\section*{How far does an energy error move an etching boundary?}

Silicon is etched by HCl in a model whose sole reaction is
\begin{equation}
\mathrm{Si(s)+4\,HCl(g)\rightleftharpoons SiCl_4(g)+2\,H_2(g)} .
\end{equation}
The calculated standard reaction Gibbs energy contains an error $e$ (calculated minus true value, per mole of reaction as written). The boundary between etching and deposition is therefore calculated at $T+\delta T$ instead of $T$. \textbf{Question:} how does $\delta T$ respond when a gas pressure or the reaction enthalpy is changed?

\subsection*{The tool}

The gases are ideal, solid Si has unit activity, and the standard pressure is $p^\circ=100$ kPa. With
\begin{equation}
Q=\frac{(p_{\mathrm{SiCl_4}}/p^\circ)\,(p_{\mathrm{H_2}}/p^\circ)^2}{(p_{\mathrm{HCl}}/p^\circ)^4},
\end{equation}
the true boundary satisfies $\Delta G^\circ(T)/T+R\ln Q=0$.

\emph{Stop: which derivative do you need to find $\delta T$?}

You need the Gibbs--Helmholtz equation, $\mathrm d(\Delta G^\circ/T)/\mathrm dT=-\Delta H^\circ/T^2$. Add $e$ to $\Delta G^\circ$, keep all gas pressures fixed, and retain first-order terms:
\begin{equation}
\frac{e}{T}-\frac{\Delta H^\circ}{T^2}\,\delta T=0
\quad\Longrightarrow\quad
\delta T=\frac{T\,e}{\Delta H^\circ},\qquad \Delta H^\circ\neq 0 .
\end{equation}

Now let $\Delta H^\circ$, $\Delta S^\circ$ and $e$ be independent of temperature. Then
\begin{equation}
T=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln Q},\qquad
T+\delta T=\frac{\Delta H^\circ+e}{\Delta S^\circ-R\ln Q}.
\end{equation}
Subtraction gives $\delta T=Te/\Delta H^\circ$ again, this time without truncation.

\subsection*{The starting point}

The model has assumed values $\Delta H^\circ=-280$ kJ/mol, $\Delta S^\circ=-170$ J/(mol K) and $e=4$ kJ/mol. The pressures are $0.1$ kPa SiCl$_4$, $100$ kPa H$_2$ and $5$ kPa HCl.

\emph{Stop: does the positive error raise or lower the boundary temperature?}

Since $\Delta H^\circ<0$, $\Delta G^\circ/T+R\ln Q$ increases with temperature. Etching is favoured below the boundary and deposition above it. A positive $e$ makes etching look less favourable, so the calculated boundary falls. The numbers are $T=1319.5$ K and $\delta T=-18.9$ K.

\subsection*{Four changes}

Each change starts again from this point. Predict the sign and size of the effect before reading on.

\paragraph{A. The HCl pressure is doubled.}
More HCl favours etching, so the boundary moves up. With $e$ and $\Delta H^\circ$ unchanged, $|\delta T|$ grows in proportion to $T$. Calculation: $Q$ falls by a factor of 16, $T$ becomes $1480.3$ K, and $\delta T=-21.1$ K.

\paragraph{B. The SiCl$_4$ pressure is raised tenfold.}
More product favours deposition, so the boundary moves down and $|\delta T|$ shrinks with it. Calculation: $T=1210.3$ K and $\delta T=-17.3$ K.

\paragraph{C. The reaction enthalpy is halved, with $\Delta S^\circ$ and $Q$ kept.}
\emph{Stop: does $\delta T$ double?}

It does not. The boundary temperature is itself proportional to $\Delta H^\circ$, and the two factors cancel:
\begin{equation}
\delta T=\frac{e}{\Delta S^\circ-R\ln Q}.
\end{equation}
The boundary drops to $659.8$ K, while $\delta T$ stays at $-18.9$ K. The relative error $\delta T/T=e/\Delta H^\circ$ is what doubles.

\paragraph{D. The reaction enthalpy is halved, with $T$ and $Q$ kept.}
The boundary can stay in place if the entropy compensates, $\Delta S^\circ=R\ln Q+\Delta H^\circ/T$, which gives $-63.9$ J/(mol K). Now $T$ is fixed and $\Delta H^\circ$ is halved, so $\delta T$ doubles, to $-37.7$ K.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $T$ (K) & $\delta T$ (K) & $\delta T/T$ (\%)\\
\hline
Start & $1319.5$ & $-18.9$ & $-1.43$\\
A & $1480.3$ & $-21.1$ & $-1.43$\\
B & $1210.3$ & $-17.3$ & $-1.43$\\
C & $659.8$ & $-18.9$ & $-2.86$\\
D & $1319.5$ & $-37.7$ & $-2.86$\\
\hline
\end{tabular}
\end{center}

\subsection*{What is ill-conditioned?}

For a given energy error, the relative temperature error $|e/\Delta H^\circ|$ grows as $|\Delta H^\circ|$ decreases. The absolute error grows too when boundaries at the same temperature are compared, as in D.

With $\Delta S^\circ$ kept at $-170$ J/(mol K), $\delta T$ is the same for every reaction enthalpy, whereas with $T$ kept at $1319.5$ K it becomes ever more negative as $|\Delta H^\circ|$ decreases. The plot shows both cases for $e=4$ kJ/mol and the starting pressures. The curves part from the common starting point at $\Delta H^\circ=-280$ kJ/mol, and the vertical line marks the halved enthalpy of C and D.

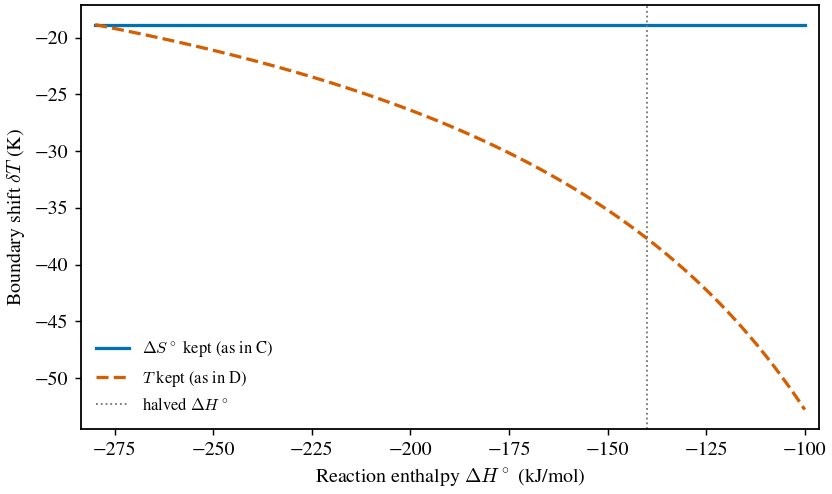

\emph{Stop: does the same weakness appear if you fix $T$ and calculate the HCl pressure of the boundary?}

Keep the SiCl$_4$ and H$_2$ pressures fixed. The change in $\ln Q$ is then $-4\ln(p'_{\mathrm{HCl}}/p_{\mathrm{HCl}})$, where the prime marks the calculated pressure, and it must equal $-e/(RT)$:
\begin{equation}
\frac{p'_{\mathrm{HCl}}}{p_{\mathrm{HCl}}}=\exp\!\left(\frac{e}{4RT}\right).
\end{equation}
At the starting temperature this ratio is $1.095$. The reaction enthalpy does not appear in it. A small $|\Delta H^\circ|$ thus amplifies the relative error of a calculated boundary temperature, but not that of the boundary pressure at a given temperature.